MARGIN COMMENTS: MOBILITY OF Al⁺ IN ARGON IN THE POLARISATION LIMIT

The annotated line: μᵢ = (1/n) √(ε₀/(π α mᵣ))

[1] Beside the symbols
n is the number density of the gas, α the polarisability volume of an atom, mᵢ the ion mass, mₐ the atom mass and mᵣ = mᵢmₐ/(mᵢ + mₐ) the reduced mass. The ion carries the charge +e. In SI units a field F induces the dipole 4πε₀αF in an atom.

[2] Beside the premises
The ions drift steadily in a uniform field E through a gas without mean flow. Ion and atom attract each other through the induced dipole. Each captured pair separates with an isotropic distribution of relative velocity, and ion and atom keep their identities. Encounters without capture transfer no momentum in this model, and E is ignored during an encounter.

[3] Beside the setting
Argon is the process gas of a sputter deposition at 1 Pa and 300 K, and the ideal gas law n = p/(k_B T) gives n = 2.41 × 10²⁰ m⁻³. The field is 10 V/m. The masses are mᵢ = 26.98 amu and mₐ = 39.95 amu. The polarisability volume is an assumed model parameter, α = 1.6 Å³, so the mobilities below belong to the model.

[4] WRONG ATTEMPT, kept to show the slip
Take a cold gas, with its atoms at rest, and let g be the speed of approach.

A1. The attraction has the potential energy U(r) = −C/r⁴, with C = αe²/(8πε₀).
A2. The ion is the body that moves, so the collision has the mass mᵢ: its energy is W = mᵢg²/2, and the mean momentum lost per capture is mᵢg.
A3. Capture occurs for impact parameters below b₀, with b₀⁴ = 4C/W. The rate coefficient is k = πb₀²g = e√(πα/(ε₀mᵢ)).
A4. Steady drift at the velocity w requires eE = mᵢ n k w.
A5. Hence μ = w/E = (1/n) √(ε₀/(π α mᵢ)).

With the data of [3] this wrong answer is 26.0 m²/(V s).

[5] Beside A3: the symptom
Captures can be counted from either partner. Seen from the ion, the atom is the body that moves, and it approaches at the same speed g. The rule in A2 then puts mₐ in place of mᵢ, and A3 returns e√(πα/(ε₀mₐ)). The two rate coefficients differ by the factor √(mₐ/mᵢ) = 1.22, although both count the same captures. A correct k must be unchanged when the two masses are exchanged.

[6] Beside A2: the faulty line
A1 stands, and so does the relation b₀⁴ = 4C/W in A3. The fault is the mass in A2. When the atom is at rest, the ion's kinetic energy divides into two parts:

mᵢg²/2 = (mᵢ + mₐ)V²/2 + mᵣg²/2, with V = mᵢg/(mᵢ + mₐ).

The first part belongs to the centre of mass. The forces between the partners leave it unchanged, so it cannot help them over a barrier in their separation. The energy of the relative motion is the second part, a fraction mₐ/(mᵢ + mₐ) = 0.597 of the whole.

[7] Mended derivation, first step: where C comes from
At distance r the ion's field is F = e/(4πε₀r²). It induces the dipole 4πε₀αF, on which the radial force is 4πε₀αF dF/dr. Integrating this force from r to infinity, with U = 0 at infinity, gives

U(r) = −2πε₀αF² = −αe²/(8πε₀r⁴) = −C/r⁴.

The factor 1/2 relative to dipole times field arises because the dipole grows with the field.

[8] Second step: the capture radius
Set W = mᵣg²/2. At impact parameter b, the centrifugal term and the attraction add up to

Wb²/r² − C/r⁴.

The maximum lies at r² = 2C/(Wb²) and has the height W²b⁴/(4C). The pair passes inward when this height is less than W, that is, for b < b₀ with b₀⁴ = 4C/W. The capture cross-section is therefore

σ = πb₀² = 2π√(C/W).

[9] Third step: the rate coefficient
Since √W is proportional to g, the speed cancels in the product σg:

k = σg = 2π√(2C/mᵣ) = e√(πα/(ε₀mᵣ)).

This expression is unchanged when mᵢ and mₐ are exchanged, so the symptom of [5] is gone. In the setting k = 7.38 × 10⁻¹⁶ m³/s.

[10] Fourth step: the momentum lost
Let v and u be the velocity vectors of ion and atom, and now let g = v − u be a vector too. The ion velocity is the centre-of-mass velocity plus mₐg/(mᵢ + mₐ). A capture leaves the first term unchanged and replaces g by a vector whose isotropic average is zero. The mean change of the ion's momentum is therefore

−mᵢmₐg/(mᵢ + mₐ) = −mᵣg.

The reduced mass thus enters a second time, independently of its place in k.

[11] Fifth step: the drift
Each ion undergoes nk captures per unit time, whatever its velocity. The mean rate of momentum loss is nkmᵣ⟨v − u⟩ = nkmᵣw, because ⟨u⟩ = 0. Balancing it against the electric force gives

eE = mᵣ n k w,
μᵢ = w/E = e/(mᵣnk) = (1/n) √(ε₀/(π α mᵣ)).

The charge cancels because k is itself proportional to e. In the setting μᵢ = 33.6 m²/(V s).

[12] Beside "independent of ion energy"
The average in [11] needs no velocity distribution, since k is the same for every pair. The spread of the ion velocities drops out, and so does the thermal motion of the atoms. The cold gas of [4] is thus a special case: at fixed n the formula also holds for a warm gas without mean flow. At fixed pressure the gas temperature enters through n, and μᵢ is proportional to T.

[13] Beside A5: why the error is a square root
Putting mᵢ for mᵣ multiplies the momentum loss per capture by mᵢ/mᵣ = 1.68 and the capture rate by √(mᵣ/mᵢ) = 0.773. The friction is proportional to their product, √(mᵢ/mᵣ), so the two faults cancel in part. The mobility comes out wrong by the inverse factor:

μ(wrong)/μᵢ = √(mᵣ/mᵢ) = √(mₐ/(mᵢ + mₐ)).

If k is right and the slip is made in the momentum loss alone, the factor is mᵣ/mᵢ = 0.597, and the error is larger. For mₐ/mᵢ → ∞ both factors tend to 1, so a test in that limit does not reveal the slip.

Both factors climb towards 1 as the atom becomes heavier relative to the ion, and the one for the slip in the momentum loss alone stays the lower throughout. They are plotted against mₐ/mᵢ, the only parameter that enters, and the vertical line marks Al⁺ in argon at mₐ/mᵢ = 1.48.

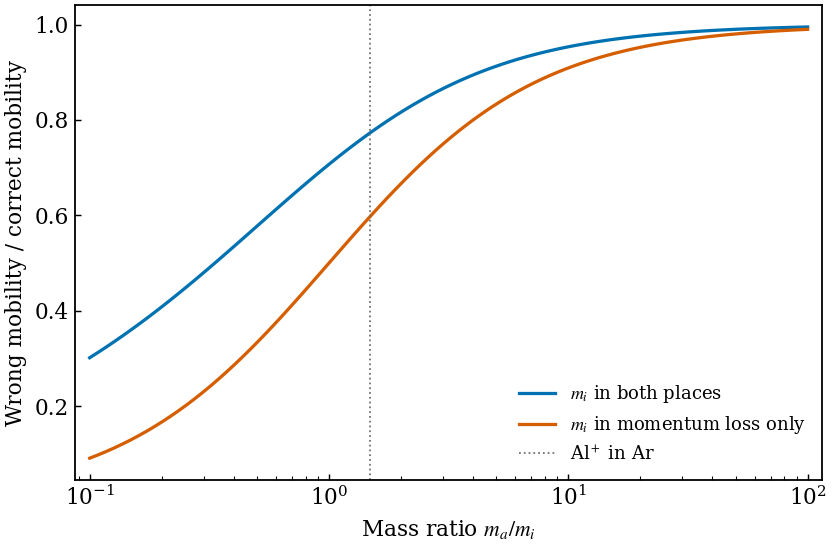

[14] Size of the error for Al⁺ in argon

Quantity                 With mᵢ (wrong)    With mᵣ (mended)
Mass, amu                26.98              16.1
Mobility, m²/(V s)       26.0               33.6
Drift velocity, m/s      260                336

The wrong mobility is too low by 22.7 %. Within the model this percentage depends on the two masses alone: α, n and E cancel in the ratio.